Fast switching with large time steps: limits and scaling

Problem. A classical harmonic oscillator is stiffened in a finite time and integrated with velocity Verlet. Prove the work identity, find the limiting regimes and their crossovers, and determine the cheapest time step. Evaluate the results at the Debye frequency of silicon.

1. The work identity

The initial point z₀ is drawn from the canonical distribution of H_A at β = 1/(k_BT). A one-to-one map of phase space onto itself, with unit Jacobian, carries z₀ to zₙ. Define W = H_B(zₙ) − H_A(z₀), which includes the integrator's energy error. For finite partition functions Z_A and Z_B, changing the variable from z₀ to zₙ gives

⟨exp(−βW)⟩ = (1/Z_A) ∫ exp[−βH_B(zₙ)] dz₀ = Z_B/Z_A = exp(−βΔF).   (1)

A velocity Verlet step consists of a half kick, a drift and a half kick. Each is an invertible shear with unit Jacobian, so (1) holds for any step Δt.

2. Dimensional analysis and moments

Take H = m(v² + ω²q²)/2. The frequency rises from ω_A to ω_B in a time τ = nΔt and is held fixed within each step. The six parameters m, β, ω_A, ω_B, τ and Δt involve three independent dimensions, leaving three groups:

r = ω_B/ω_A ≥ 1,   h = ω_BΔt,   η = (r − 1)/(2ω_Bτ).

Mass and temperature therefore drop out of the distribution of βW. Since Z ∝ 1/ω, βΔF = ln r.

Let x = √(βm) (ωq, v), with each end of the run scaled by its own ω. Then x₀ is a standard Gaussian vector and xₙ = Mx₀, with det M = r. Write the eigenvalues of MᵀM as r exp(±s), with s ≥ 0, so that cosh s = tr(MᵀM)/(2r).

Because βW = x₀ᵀ(MᵀM − 1)x₀/2, Gaussian integration gives ⟨exp(−2βW)⟩ = 1/√det(2MᵀM − 1). The dissipation D = β(⟨W⟩ − ΔF) and the relative variance σ² of exp(−βW) are

D = r cosh s − 1 − ln r,   (2)

σ² = r²/√(4r² − 4r cosh s + 1) − 1.   (3)

Equation (3) requires 2r exp(−s) > 1; otherwise the variance is infinite. Both quantities increase with s, from the floors

D₀ = r − 1 − ln r,   σ₀² = (r − 1)²/(2r − 1).

For δ = r − 1 ≪ 1, D₀ ≈ δ²/2 − δ³/3 and σ₀² ≈ δ² − 2δ³. For r ≫ 1, σ₀² ≈ r/2 − 3/4.

3. Switching speed in the limit h → 0

Let 1/ω vary linearly in time, so that (dω/dt)/(2ω²) = η. As a function of the phase ∫ω dt, the vector (√ω q, v/√ω) obeys a linear equation with the constant matrix G = [[η, 1], [−1, −η]], written by rows. The total phase is φ = (ln r)/(2η), and M = √r exp(Gφ). With ν = √(1 − η²), G² is −ν² times the unit matrix. Hence exp(Gφ) = cos νφ + G (sin νφ)/ν, and the trace formula gives

sinh(s/2) = η |(sin νφ)/ν|.   (4)

At fixed r the limits are:

Slow, η ≪ 1: s ≈ 2η |sin φ|, so D − D₀ ≈ 2rη² sin²φ.

Fast, η ≫ 1: s ≈ ln r − [(ln r)/2 − (r − 1)/(r + 1)]/η². The leading term gives the sudden value D = (r² − 1)/2 − ln r.

The slow envelope 2η meets the sudden value s = ln r at the crossover η = (ln r)/2, that is, at φ = 1. For η > 1, ν is imaginary and the sine in (4) turns into a hyperbolic sine.

4. Step size at fixed frequency (r = 1)

Multiplying the three shears gives the step matrix acting on (ωq, v):

V = [[1 − h²/2, h], [−h(1 − h²/4), 1 − h²/2]].

For h < 2, define γ = √(1 − h²/4) and cos θ = 1 − h²/2, with 0 < θ < π. Then

Vⁿ = [[cos nθ, (sin nθ)/γ], [−γ sin nθ, cos nθ]],

D = h⁴ sin²(nθ)/[8(4 − h²)].   (5)

For small h the envelope of D is (h⁴/32)(1 + h²/4 + …). At the stability limit h = 2, D = 2n². For h > 2, put cosh μ = h²/2 − 1, which gives D = h⁴ sinh²(nμ)/[8(h² − 4)]. The dissipation then grows exponentially with n, while (1) still holds.

By (3), σ² = 1/√(1 − 4D) − 1, which is finite for D < 1/4. The envelope of (5) meets this condition for h < √2.

5. Slow switching with a finite step

Take n → ∞ at fixed r and h < 2. Each step is a rotation by the local θ in the coordinates (√(γω) q, v/√(γω)). Since ω varies smoothly and θ stays away from 0 and π, the adiabatic theorem makes the whole run a rotation R(Φ) = [[cos Φ, sin Φ], [−sin Φ, cos Φ]], where Φ is the sum of the angles θ. Transforming back,

M = √r diag(1/√γ_B, √γ_B) R(Φ) diag(√γ_A, 1/√γ_A),

with γ_A = √(1 − h²/(4r²)) and γ_B = √(1 − h²/4). Therefore

cosh s = cos²Φ cosh[ln(γ_A/γ_B)] + sin²Φ cosh[ln(γ_Aγ_B)].   (6)

Here s vanishes as h → 0, so a finite step cannot lower the dissipation in this limit. From now on take the worst phase, sin²Φ = 1:

s = −ln(γ_Aγ_B).   (7)

Small step. Expansion gives s ≈ (1 + r⁻²)h²/8 + (1 + r⁻⁴)h⁴/64, so D − D₀ ≈ r(1 + r⁻²)²h⁴/128. The leading term of s overtakes the finite-speed envelope 2η at

h_× = 4√[η/(1 + r⁻²)].

Large step. For r > 1 and h → 2, γ_B ≈ √(2 − h), and D diverges as r²/[2√((r² − 1)(2 − h))]. The variance diverges earlier, at 2rγ_Aγ_B = 1. This condition reads (4 − h²)(4r² − h²) = 4, and its smaller root is

h_c² = 2(r² + 1) − 2√[(r² − 1)² + 1].   (8)

Thus h_c rises from √2 at r = 1 and approaches 2 as 2 − 1/(4r²).

For a fast protocol the step error can have either sign. Let the frequency jump to ω_B and take one step, so that M = V diag(r, 1). The continuous motion would conserve H_B and keep the sudden value of D. The Verlet step changes D by −(r² − 1)h⁴/8 + r²h⁶/32, which is negative for h² < 4(1 − r⁻²).

6. The optimal step

For a large number N of independent runs and finite σ², linear error propagation gives the estimate of βΔF a variance σ²/N. A standard error ε then costs

Nn = ω_Bτσ²/(ε²h)   (9)

steps. Hold τ fixed and minimise σ²/h, using (3) and (7). For r > 1 this ratio diverges both as h → 0 and as h → h_c. Its minimum therefore satisfies 0 < h_opt < h_c < 2 and h d(σ²)/dh = σ².

Weak switch, δ ≪ 1. Counting h² as of order δ, expansion through third order gives

σ² ≈ δ²(1 − 2δ) + (h⁴/16)(1 − 5δ + h²/4).

The minimum condition becomes (h⁴/16)(3 − 15δ + 5h²/4) = δ²(1 − 2δ). One iteration yields

h_opt ≈ 2√(δ/√3) [1 + (3/4 − 5√3/36)δ].   (10)

To leading order, the step error at the optimum raises σ² by one third.

Strong switch, r ≫ 1. For 1/r ≪ γ_B ≪ 1,

σ²/h ≈ (r/4)[1 + γ_B²/2 + 1/(4rγ_B)].

The minimum lies at γ_B³ = 1/(4r), so

h_opt ≈ 2 − (4r)^(−2/3).   (11)

The crossover between the two regimes lies at δ of order one, since the leading term of (10) reaches 2 at δ = √3.

7. Numbers

The Debye temperature of silicon is Θ_D = 645 K (compiled value, Råsander 2015). Set ω_B = k_BΘ_D/ħ = 8.44 × 10¹³ s⁻¹. Assume r = 2 and τ = 10 ps; the results belong to this classical model oscillator. At T = 1000 K, ΔF = 59.7 meV. The floors are D₀ = 0.307 and σ₀² = 0.333, and η = 5.92 × 10⁻⁴.

The characteristic steps are:

Speed crossover: h_× = 0.0871, Δt = 1.03 fs.
Optimum, by numerical minimisation: h_opt = 1.45, Δt = 17.2 fs.
Variance divergence: h_c = 1.92, Δt = 22.7 fs.
Stability limit: h = 2, Δt = 23.7 fs.

Since h_× is less than a tenth of h_opt, the step error dominates s at the optimum, as (7) presumes. For ε = 0.01, equations (2), (3), (7) and (9) give:

h = 0.2: D = 0.307, σ² = 0.333, cost 1.41 × 10⁷ steps.
h = 1: D = 0.338, σ² = 0.343, cost 2.89 × 10⁶ steps.
h = 1.45: D = 0.508, σ² = 0.397, cost 2.31 × 10⁶ steps.
h = 1.8: D = 1.27, σ² = 0.760, cost 3.56 × 10⁶ steps.

The optimum is cheaper than h = 0.2 by a factor of 6.1, and (1) gives the same ΔF at each of these steps.

The cost Nn from (9) is plotted against h for r = 2, τ = 10 ps and ε = 0.01, together with the cost that the floor σ₀² alone would give. Up to h ≈ 1 the step error adds little to the variance, and the cost falls almost as 1/h. It then passes through a broad minimum at h_opt = 1.45 and rises steeply as h approaches h_c = 1.92, where the variance diverges although the integrator is still stable.

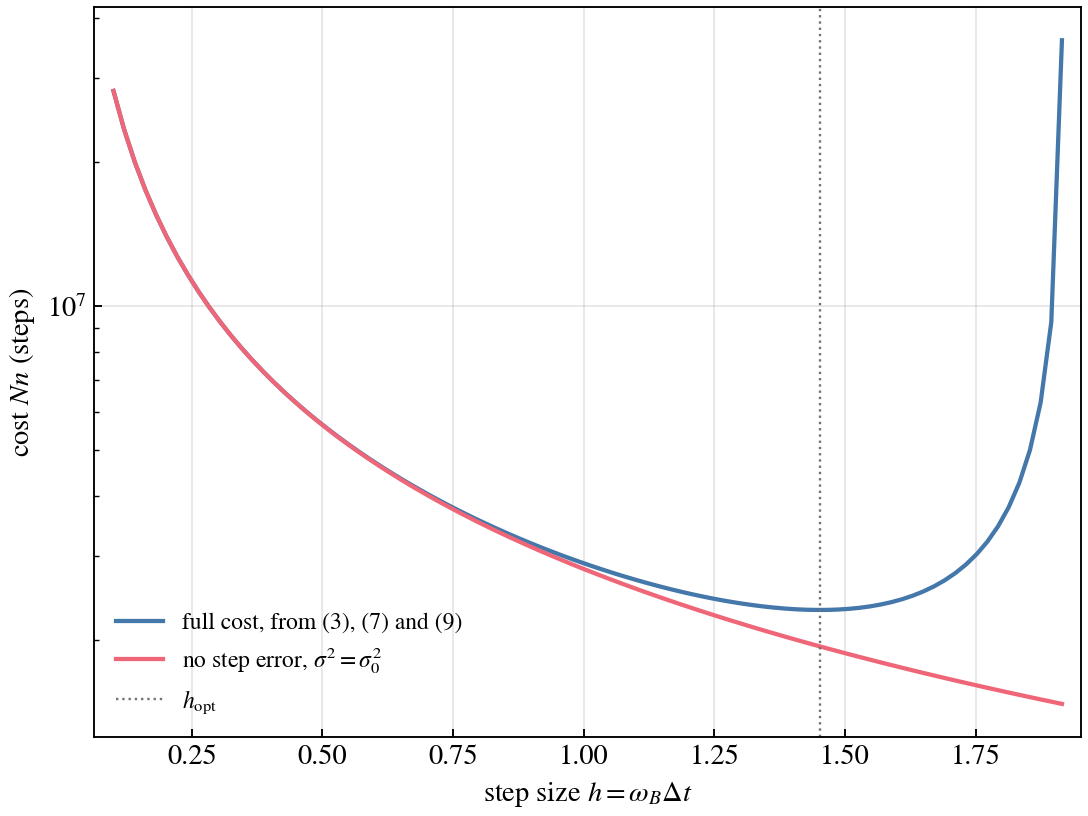

For an assumed weak switch r = 1.1, numerical minimisation gives h_opt = 0.499, against 0.505 from (10). For an assumed strong switch r = 20, it gives 1.942, against 1.946 from (11).